# Signed torsion angle from fractional coordinates: limits and scaling

## 1. Conventions and the formula

- The cell vectors $\mathbf a,\mathbf b,\mathbf c$ form a right-handed basis and are the columns of a Cartesian matrix $A$. The edges are $a,b,c$ and the angles $\alpha,\beta,\gamma$.
- The metric is $G=A^{\mathsf T}A$. The volume is $V=\det A=\sqrt{\det G}=abc\,\kappa$, with $\kappa^2=1-\cos^2\alpha-\cos^2\beta-\cos^2\gamma+2\cos\alpha\cos\beta\cos\gamma$.
- Four successively bonded atoms have fractional columns $x_1,\dots,x_4$, including any lattice translations needed to connect them. The bond columns are $u=x_2-x_1$, $v=x_3-x_2$, $w=x_4-x_3$.
- Bold type marks Cartesian vectors: $\mathbf u=Au$, so $\mathbf u\cdot\mathbf v=u^{\mathsf T}Gv$.
- The bond lengths are $\ell_1,\ell_2,\ell_3>0$. The bond angles $\theta_1$ (at atom 2) and $\theta_2$ (at atom 3) lie strictly between $0$ and $\pi$.
- The torsion angle $\tau$ lies in $(-\pi,\pi]$. Seen along $\mathbf v$, it is the clockwise turn that brings the bond 2→1 over the bond 3→4. Cis is $0$ and trans is $\pi$.
- Formulas use radians. Equalities between torsion angles hold modulo $2\pi$.

Choose a right-handed local frame with $\mathbf e_3$ along $\mathbf v$ and $\mathbf e_1$ pointing from that axis towards atom 1. The end atoms lie at distances $\rho_1=\ell_1\sin\theta_1$ and $\rho_2=\ell_3\sin\theta_2$ from the axis, and

$$\mathbf u=(-\rho_1,\,0,\,-\ell_1\cos\theta_1),\quad \mathbf v=(0,0,\ell_2),\quad \mathbf w=(\rho_2\cos\tau,\,\rho_2\sin\tau,\,-\ell_3\cos\theta_2).\tag{1}$$

The triple product is $\mathbf u\cdot(\mathbf v\times\mathbf w)=\ell_2\rho_1\rho_2\sin\tau$. By the product rule for determinants it also equals $V\det(u,v,w)$. Hence

$$N\equiv|\mathbf v|\,V\det(u,v,w)=R\sin\tau,\qquad R=\ell_2^2\rho_1\rho_2.\tag{2}$$

In the following combination the axial components of $\mathbf u$ and $\mathbf w$ cancel:

$$D\equiv(\mathbf u\cdot\mathbf v)(\mathbf v\cdot\mathbf w)-(\mathbf u\cdot\mathbf w)(\mathbf v\cdot\mathbf v)=R\cos\tau.\tag{3}$$

Since $R>0$, $\tau$ is the polar angle of the point $(D,N)$:

$$\boxed{\tan\tau=\frac ND=\frac{\sqrt{v^{\mathsf T}Gv}\;V\det(u,v,w)}{(u^{\mathsf T}Gv)(v^{\mathsf T}Gw)-(u^{\mathsf T}Gw)(v^{\mathsf T}Gv)}}\tag{4}$$

The quadrant follows from $\operatorname{sgn}\sin\tau=\operatorname{sgn}N$ and $\operatorname{sgn}\cos\tau=\operatorname{sgn}D$.

## 2. Dimensions and symmetry

**Dimensions.** Fractional columns are pure numbers. The quantities $|\mathbf v|$, $G$ and $V$ carry length to the first, second and third power. Both $N$ and $D$ therefore carry length to the fourth power. Without the factor $|\mathbf v|$ their ratio would be an inverse length.

**Cell size.** Under $G\to\lambda^2G$, both $N$ and $D$ gain $\lambda^4$. At fixed fractional coordinates, $\tau$ thus depends on the cell through five shape parameters: $b/a$, $c/a$, $\alpha$, $\beta$, $\gamma$.

**Bond lengths.** Multiplying $u,v,w$ by positive factors $\lambda_1,\lambda_2,\lambda_3$ multiplies $N$ and $D$ alike by $\lambda_1\lambda_2^2\lambda_3$. The angle is unchanged.

**Change of basis.** For $A\to AP$ the columns become $P^{-1}u$, $P^{-1}v$, $P^{-1}w$, and the dot products are unchanged. The factor $\sqrt{\det G}$ gains $|\det P|$, while $\det(u,v,w)$ is divided by $\det P$. Equation (4) therefore holds in every right-handed basis. A left-handed basis needs $V=-\sqrt{\det G}$.

**Reversal of the atom order.** Here $(u,v,w)\to(-w,-v,-u)$. Three sign changes and one exchange of columns leave the determinant unchanged, and $D$ is symmetric in $u$ and $w$. So $\tau\to\tau$.

**Inversion.** Here $(u,v,w)\to(-u,-v,-w)$. The determinant changes sign and $D$ does not. So $\tau\to-\tau$.

## 3. Model of triclinic n-octane

All parameters of this section are assumed, and every numerical result below belongs to the model.

- Cell: $a$ = 4.2 Å, $b$ = 4.8 Å, $c$ = 11 Å, $\alpha$ = 95°, $\beta$ = 85°, $\gamma$ = 105°.
- Chain: carbon atoms C1 to C8, with all bond lengths $\ell$ = 1.53 Å and all bond angles $\theta$ = 113°.
- Placement: an inversion centre at the origin, midway between C4 and C5.
- Orientation: the chain axis $\hat{\mathbf d}$ is along $\mathbf a-\mathbf b+2\mathbf c$. The unit vector $\hat{\mathbf f}$ is along the part of $\mathbf b$ perpendicular to $\hat{\mathbf d}$.

The planar all-trans chain has the positions

$$\mathbf r_j=\left(j-\tfrac{9}{2}\right)\ell\sin\tfrac\theta2\;\hat{\mathbf d}+(-1)^{j+1}\tfrac\ell2\cos\tfrac\theta2\;\hat{\mathbf f},\qquad j=1,\dots,8.$$

Define the departure from trans as $\delta=\pi-\tau$, taken in $(-\pi,\pi]$. Turn C1 about the C2–C3 bond to an assumed $\delta$ = 2°, and move C8 so as to keep the inversion centre. The fractional coordinates are then:

| Atom | along $\mathbf a$ | along $\mathbf b$ | along $\mathbf c$ |
|---|---|---|---|
| C1 | -0.19291 | 0.27141 | -0.36083 |
| C2 | -0.13976 | 0.04668 | -0.27953 |
| C3 | -0.07406 | 0.16715 | -0.14813 |
| C4 | -0.03285 | -0.06023 | -0.06570 |

The other four atoms follow from $x_{9-j}=-x_j$. For C1–C2–C3–C4:

- $V$ = 212.9 Å³ and $\det(u,v,w)$ = 4.97 × 10⁻⁴.
- $\mathbf u\cdot\mathbf v=\mathbf v\cdot\mathbf w$ = 0.9147 Å², $\mathbf u\cdot\mathbf w$ = 2.3397 Å², $\mathbf v\cdot\mathbf v$ = 2.3409 Å².
- $N$ = 0.162 Å⁴ and $D$ = −4.640 Å⁴.

With $N>0$ and $D<0$, equation (4) returns $\tau_1$ = 178.00°. The principal value of $\arctan(N/D)$ is -2.00°, which would describe a nearly cis group.

Let $\tau_j$ be the torsion angle of atoms $j$ to $j+3$. Inversion followed by reversal gives $\tau_{6-j}=-\tau_j$, so $\tau_5$ = -178.00°. For the central bond the inversion centre forces $w=u$. Then $N=0$ and $D=-|\mathbf u\times\mathbf v|^2<0$, so $\tau_3=\pi$ by symmetry. The values $\tau_2=\tau_4=\pi$ hold by construction.

## 4. Small and large $N/D$

**Near trans** ($D<0$, $|N|\ll|D|$). Put $t=-N/D=\tan\delta$. Then

$$\delta=t-\tfrac13t^3+O(t^5).$$

By (1), atom 4 lies at the signed height $h=\rho_2\sin\delta$ above the plane of atoms 1, 2, 3. Thus

$$\delta=\frac h{\rho_2}+\frac16\left(\frac h{\rho_2}\right)^3+\dots$$

The length that converts height into angle is $\rho_2$. In the model $\rho_1=\rho_2=\rho$ = 1.41 Å and $h$ = 0.0492 Å. The relative correction $t^2/3$ is 4.1 × 10⁻⁴.

**Near cis** ($D>0$, $|N|\ll D$). The same series gives $\tau=N/D-\tfrac13(N/D)^3+\dots$

**Near perpendicular** ($|N|\gg|D|$). Expanding in $\cot\tau=D/N$ gives

$$\tau=\frac\pi2\operatorname{sgn}N-\frac DN+\frac13\left(\frac DN\right)^3+\dots$$

The series in $N/D$ and in $D/N$ meet their common limit of convergence at $|N|=|D|$. The crossovers are therefore $|\tau|=\pi/4$ and $3\pi/4$.

**Sensitivity to errors in $N$ and $D$.** Differentiation gives $d\tau=(D\,dN-N\,dD)/R^2$. Errors of at most $\eta R$ in each of $N$ and $D$ change $\tau$ by at most $\sqrt2\,\eta$ to first order, at any $\tau$.

The cosine alone, $\cos\delta=-D/R$, loses the sign of $\delta$ and is stationary at trans. Let it be too low by $\eta$, with $\eta\ll1$ and $|\delta|\ll1$. From $\cos\delta\simeq1-\delta^2/2$, the apparent departure is

$$\delta_{\rm app}\simeq\sqrt{\delta^2+2\eta}\simeq\begin{cases}|\delta|+\eta/|\delta|,&\delta^2\gg2\eta,\\[2pt]\sqrt{2\eta}+\delta^2/(2\sqrt{2\eta}),&\delta^2\ll2\eta.\end{cases}$$

The error changes from linear in $\eta$ to square-root at $|\delta|=\sqrt{2\eta}$. For $\eta$ = 0.0001, a planar group appears twisted by 0.81°. The bound for equation (4) is 0.0081°.

## 5. Errors in the atomic positions

### Gradient and variance

Take displacements much smaller than $\rho_1$, $\rho_2$ and $\ell_2$, and work to first order. Write $\mathbf g_i=\partial\tau/\partial\mathbf r_i$.

The torsion angle is the azimuth of atom 4 minus that of atom 1. Radial and axial moves of these atoms leave it unchanged, and tangential moves give

$$\mathbf g_1=-\frac{\mathbf e_2}{\rho_1},\qquad \mathbf g_4=\frac{-\sin\tau\,\mathbf e_1+\cos\tau\,\mathbf e_2}{\rho_2}.$$

Measured along the axis from atom 2, the end atoms lie at $z=p\ell_2$ and $z=(1-q)\ell_2$, where

$$p=\frac{\ell_1\cos\theta_1}{\ell_2},\qquad q=\frac{\ell_3\cos\theta_2}{\ell_2}.$$

A transverse shift of atom 2 moves the axis at $z$ by the fraction $1-z/\ell_2$ of that shift. For atom 3 the fraction is $z/\ell_2$. Moving the axis is equivalent to moving the end atoms the opposite way, so

$$\mathbf g_2=-(1-p)\,\mathbf g_1-q\,\mathbf g_4,\qquad \mathbf g_3=-p\,\mathbf g_1-(1-q)\,\mathbf g_4.$$

Assume independent, isotropic errors with standard deviation $\sigma$ in each Cartesian coordinate. Then $\sigma_\tau^2=\sigma^2\sum_i|\mathbf g_i|^2$. With $\mathbf g_1\cdot\mathbf g_4=-\cos\tau/(\rho_1\rho_2)$,

$$\frac{\sigma_\tau^2}{2\sigma^2}=\frac{1-p+p^2}{\rho_1^2}+\frac{1-q+q^2}{\rho_2^2}-\frac{(p+q-2pq)\cos\tau}{\rho_1\rho_2}.\tag{5}$$

The dimensionless groups are $\sigma/\rho_1$, $\sigma/\rho_2$, $p$, $q$ and $\tau$. In the model, independence can hold for C1 to C4, of which no two are related by inversion. Errors that respect the inversion centre leave $\tau_3=\pi$ unchanged.

### Long and short central bond

For a symmetric group, $\rho_1=\rho_2=\rho$ and $p=q$. Equation (5) becomes

$$\sigma_\tau=\frac{2\sigma}\rho\sqrt{1-p(1-p)(1+\cos\tau)}.\tag{6}$$

Obtuse bond angles mean $p<0$. Vary $\ell_2$ at fixed $\rho$ and fixed $\tau\ne\pi$.

- **Long bond**, $|p|\ll1$: $\sigma_\tau=(2\sigma/\rho)\left[1-\tfrac12p(1+\cos\tau)+O(p^2)\right]$. The leading term is independent of $\ell_2$.
- **Short bond**, $|p|\gg1$ and $p^2(1+\cos\tau)\gg1$: $\sigma_\tau=(2\sigma/\rho)\,|p|\sqrt{1+\cos\tau}\,\left[1-1/(2p)+O(p^{-2})\right]$. The leading term grows as $1/\ell_2$.

For $p<0$ the two terms under the root in (6) are equal at

$$|p|_*=\frac12\left[\sqrt{1+\frac4{1+\cos\tau}}-1\right].$$

At cis this is $(\sqrt3-1)/2$. Near trans it is $\sqrt2/|\delta|-\tfrac12+O(|\delta|)$ and diverges as $\delta\to0$. At trans itself $\sigma_\tau=2\sigma/\rho$ for every $\ell_2$.

Equation (6) joins the long-bond and short-bond limits, as the plot of $\sigma_\tau$ in units of $2\sigma/\rho$ against $|p|$ shows for $p<0$ at fixed $\rho$ and $\tau$. The cis and perpendicular groups leave the trans value already near the model's $|p|$ = 0.391 and then grow in proportion to $|p|$. The model end group, with $\delta$ = 2°, stays close to the trans value for much shorter central bonds and crosses over only at $|p|_*$ = 40.0.

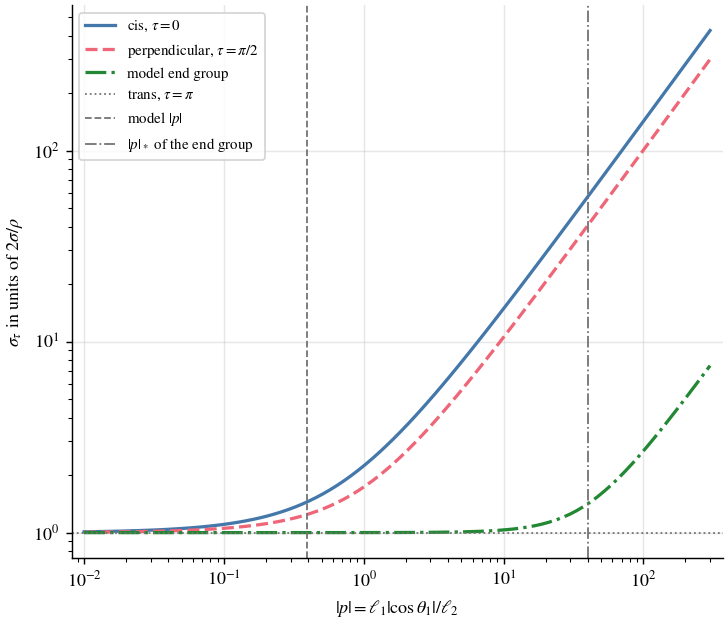

The model has $p$ = −0.391, against $|p|_*$ = 40.0 for its end group. With an assumed $\sigma$ = 0.002 Å, equation (6) gives $\sigma_\tau$ = 0.163°. A cis group with the same bonds would have 0.235°.

Near trans, the sign of $\tau$ is resolved when $|\delta|\gg\sigma_\tau$. Since $\delta\simeq h/\rho$, the crossover lies at $|h|\simeq2\sigma$, whatever the value of $\rho$. The model has $\delta/\sigma_\tau$ = 12.3.

### Nearly collinear bonds

Let $\theta_1=\pi-\varepsilon$ with $\varepsilon\to0$. Then $R\propto\sin\varepsilon$, so $N$ and $D$ vanish together. At $\varepsilon=0$ the angle is undefined.

Take three equal bond lengths $\ell$, $\tau=\pi$ and fixed $\theta_2$. Then $\rho_1=\ell\sin\varepsilon$ and $p=-\cos\varepsilon$, and (5) gives

$$\frac{\ell^2\sigma_\tau^2}{\sigma^2}=\frac6{\varepsilon^2}+\frac{2(3\cos\theta_2-1)}{\varepsilon\sin\theta_2}+O(1),$$

$$\sigma_\tau=\frac{\sqrt6\,\sigma}{\ell\varepsilon}\left[1+\frac{3\cos\theta_2-1}{6\sin\theta_2}\,\varepsilon+O(\varepsilon^2)\right].$$

The leading term reaches one radian at $\varepsilon_*=\sqrt6\,\sigma/\ell$. The premise $\sigma\ll\rho_1$ restricts the expansion to $\varepsilon\gg\varepsilon_*$. In the model $\varepsilon_*$ = 0.183°, whereas $\pi-\theta$ = 67°.

### Rounded fractional coordinates

Round each fractional coordinate to a step $\xi$. Treat the errors as independent and uniform, so that each has variance $\xi^2/12$.

For a planar symmetric trans group, $\mathbf g_1=\mathbf g_4=-\mathbf g_2=-\mathbf g_3=-\mathbf e_2/\rho$. The displacement of an atom along the plane normal $\mathbf e_2$ has variance $\xi^2L^2/12$, where

$$L^2=(\mathbf e_2\cdot\mathbf a)^2+(\mathbf e_2\cdot\mathbf b)^2+(\mathbf e_2\cdot\mathbf c)^2.$$

Adding the four atoms gives

$$\sigma_\tau^{\rm round}=\frac{\xi L}{\sqrt3\,\rho}.$$

Enlarging the cell tenfold around an unchanged molecule thus costs one decimal place. Rounding equals the positional error $2\sigma/\rho$ at $\xi_*=\sqrt{12}\,\sigma/L$.

For the planar model chain, $L$ = 4.40 Å and $\xi_*$ = 0.0016. A step $\xi$ = 0.0001 contributes 0.010°.

## 6. Changes of the cell

Hold the fractional coordinates fixed and replace $A$ by another right-handed cell $A'$.

### What the metric cannot change

The factors $|\mathbf v|$ and $V$ are positive, so $N$ has the sign of $\det(u,v,w)$. The sign of a nonplanar torsion angle is the same in every such cell.

A planar group has $w=\mu u+\nu v$, with coefficients fixed by the fractional columns. Substitution in (3) gives

$$N=0,\qquad D=-\mu\,|\mathbf u\times\mathbf v|^2.$$

The group is trans for $\mu>0$ and cis for $\mu<0$, in every cell. The torsion angles of a planar all-trans chain therefore carry no information on $G$.

### Finite deformation

Cartesian vectors transform with $F=A'A^{-1}$. Rotate the deformed group back until $\mathbf v$ lies along $\mathbf e_3$ and atom 1 lies on the positive side of the $\mathbf e_1\mathbf e_3$ plane, as in (1). The combined map $T$ has positive diagonal entries and satisfies

$$T\mathbf e_3=T_{33}\mathbf e_3,\qquad T\mathbf e_1=T_{11}\mathbf e_1+T_{31}\mathbf e_3.$$

It acts on transverse components as $(X,Y)\to(T_{11}X+T_{12}Y,\;T_{22}Y)$. Atom 4 has the transverse direction $(-\cos\delta,\sin\delta)$, so

$$\tan\delta'=\frac{K\tan\delta}{1-s\tan\delta},\qquad K=\frac{T_{22}}{T_{11}},\quad s=\frac{T_{12}}{T_{11}}.\tag{7}$$

Lengths, areas and volumes are unaffected by the rotation. This gives the two coefficients directly from $F$:

$$K=\frac{|F\mathbf e_3|\det F}{|F\mathbf e_1\times F\mathbf e_3|^2},\qquad s=\frac{(F\mathbf e_1\times F\mathbf e_3)\cdot(F\mathbf e_2\times F\mathbf e_3)}{|F\mathbf e_1\times F\mathbf e_3|^2}.$$

For a given group, the five shape parameters act through these two numbers. Near trans, at fixed $K$ and $s$,

$$\delta'=K\delta+Ks\,\delta^2+O(\delta^3).$$

To leading order a wrong metric multiplies the departure from planarity by $K$. The table shows this for the model end group in two wrong cells. The cube amounts to reading fractional coordinates as Cartesian ones.

| Cell used | $K$ | $s$ | $K\delta$ | $K\delta+Ks\delta^2$ | $\delta'$ from (4) |
|---|---|---|---|---|---|
| Same edges, right angles | 1.111 | -0.249 | 2.222° | 2.202° | 2.202° |
| Cube | 1.356 | 0.132 | 2.712° | 2.725° | 2.724° |

### Small strain

Let $F=1+E$, with $E$ small, symmetric and written in the local frame. From $T^{\mathsf T}T=F^{\mathsf T}F$, to first order, $K=1+E_{22}-E_{11}$ and $s=2E_{12}$. Equation (7) gives

$$\delta'-\delta=(E_{22}-E_{11})\sin\delta\cos\delta+2E_{12}\sin^2\delta.\tag{8}$$

Strain components with an index 3 drop out at this order. Near trans the first term is linear in $\delta$ and the shear term is quadratic. They have equal size at $|\tan\delta|=|E_{22}-E_{11}|/(2|E_{12}|)$.

If every $|E_{ij}|\le E_0$, the first-order change is bounded by $2E_0\left(|\sin\delta\cos\delta|+\sin^2\delta\right)$. For $E_0$ = 0.001 the bound is 0.0041° in the model end group, and 0.11° in a perpendicular group. For the end group it reaches $\sigma_\tau$ at $E_0$ = 0.039.

### Nearly orthogonal cell

Start from right angles and keep the edges fixed. To first order the change in $G$ is $A^{\mathsf T}(E+E^{\mathsf T})A$. Along the original cell axes, $E$ then has the off-diagonal entries $\tfrac12\cos\gamma$, $\tfrac12\cos\beta$ and $\tfrac12\cos\alpha$.

By (8), the change in $\tau$ generally begins at first order in these cosines. The change in volume begins at second order:

$$\kappa=1-\tfrac12\left(\cos^2\alpha+\cos^2\beta+\cos^2\gamma\right)+\text{third-order terms}.$$

In the model $\kappa$ = 0.9601, and the truncated series gives 0.9589. Using the right $V$ with a diagonal $G$ therefore leaves the first-order error in place.

### Flattened and stretched cell

A stretch along $\mathbf v$ has $K=1$ and $s=0$, so it leaves $\tau$ unchanged at any size.

A stretch by the factor $K$ along $\mathbf e_2$ has $s=0$ and $V'=KV$, and gives $\tan\delta'=K\tan\delta$. Take $0<\delta<\pi/2$.

- **Flattened**, $K\tan\delta\ll1$: $\delta'=K\tan\delta-\tfrac13(K\tan\delta)^3+\dots$ The departure from trans vanishes in proportion to the volume.
- **Stretched**, $K\tan\delta\gg1$: $\delta'=\pi/2-\cot\delta/K+O(K^{-3})$. The group tends to the perpendicular conformation.

The crossover, where $\delta'=\pi/4$, is $K_*=\cot\delta$. For the model end group $K_*$ = 28.6.

## 7. Short and long chains

A second model drops the inversion centre and gives every bond the same $\ell$, $\theta$ and $\tau=\pi-\delta$, with $0<\delta<\pi$.

By (1), one local frame is carried into the next by the rotation $M=R_3(\tau)\,R_2(\pi-\theta)$, where $R_k$ is a right-handed rotation about $\mathbf e_k$. Each step along the chain is the same rigid motion. By Chasles's theorem it is a screw motion, with some angle $\phi$ between $0$ and $\pi$. The trace of $M$ gives

$$1+2\cos\phi=\cos\tau-\cos\theta-\cos\tau\cos\theta,\qquad\text{so}\qquad\cos\frac\phi2=\cos\frac\tau2\,\sin\frac\theta2.$$

The planar zigzag has $\phi=\pi$. Define the twist per bond as $\psi=\pi-\phi$, so that $\sin(\psi/2)=\sin(\delta/2)\sin(\theta/2)$.

- **Near trans:** $\psi=\delta\sin(\theta/2)\left[1-\tfrac{1}{6}(\delta/2)^2\cos^2(\theta/2)+O(\delta^4)\right]$.
- **Near cis:** $\phi=\pi-\theta+\tfrac14\tau^2\tan(\theta/2)+O(\tau^4)$. The leading term is the exterior angle of a planar polygon.

After $m$ steps the accumulated screw angle differs from the planar value $m\pi$ by $m\psi$. A near-trans chain is a nearly flat ribbon for $m\psi\ll1$ and a twisted one for $m\psi\gg1$. The crossover is

$$m_*=\frac1\psi\simeq\frac1{\delta\sin(\theta/2)}.$$

With the same $\theta$ and $\delta$ as before, $\psi$ = 1.67° and $m_*$ = 34. The five torsion angles of an eight-carbon chain accumulate 8.3°, which places it on the flat side.

## 8. Crossovers for the model

| Parameter | Change of regime | Crossover | Value used |
|---|---|---|---|
| $\delta$ | Series in $N/D$ to series in $D/N$ | $\pi/4$ | 2° |
| $\delta$ | Error from the cosine alone, $\sqrt\eta$ to $\eta$ | 0.81° | 2° |
| $\delta$ | Sign unresolved to resolved | 0.16° | 2° |
| $\lvert p\rvert$ | Long to short central bond | 40.0 | 0.391 |
| $\pi-\theta_1$ | Azimuth unresolved to resolved | 0.18° | 67° |
| $\xi$ | Rounding error overtakes positional error | 0.0016 | 0.0001 |
| $E_0$ | First-order strain bound overtakes positional error | 0.039 | 0.001 |
| $K$ | Near trans to near perpendicular | 28.6 | 1 |
| $m$ | Flat to twisted ribbon (second model) | 34 | 5 |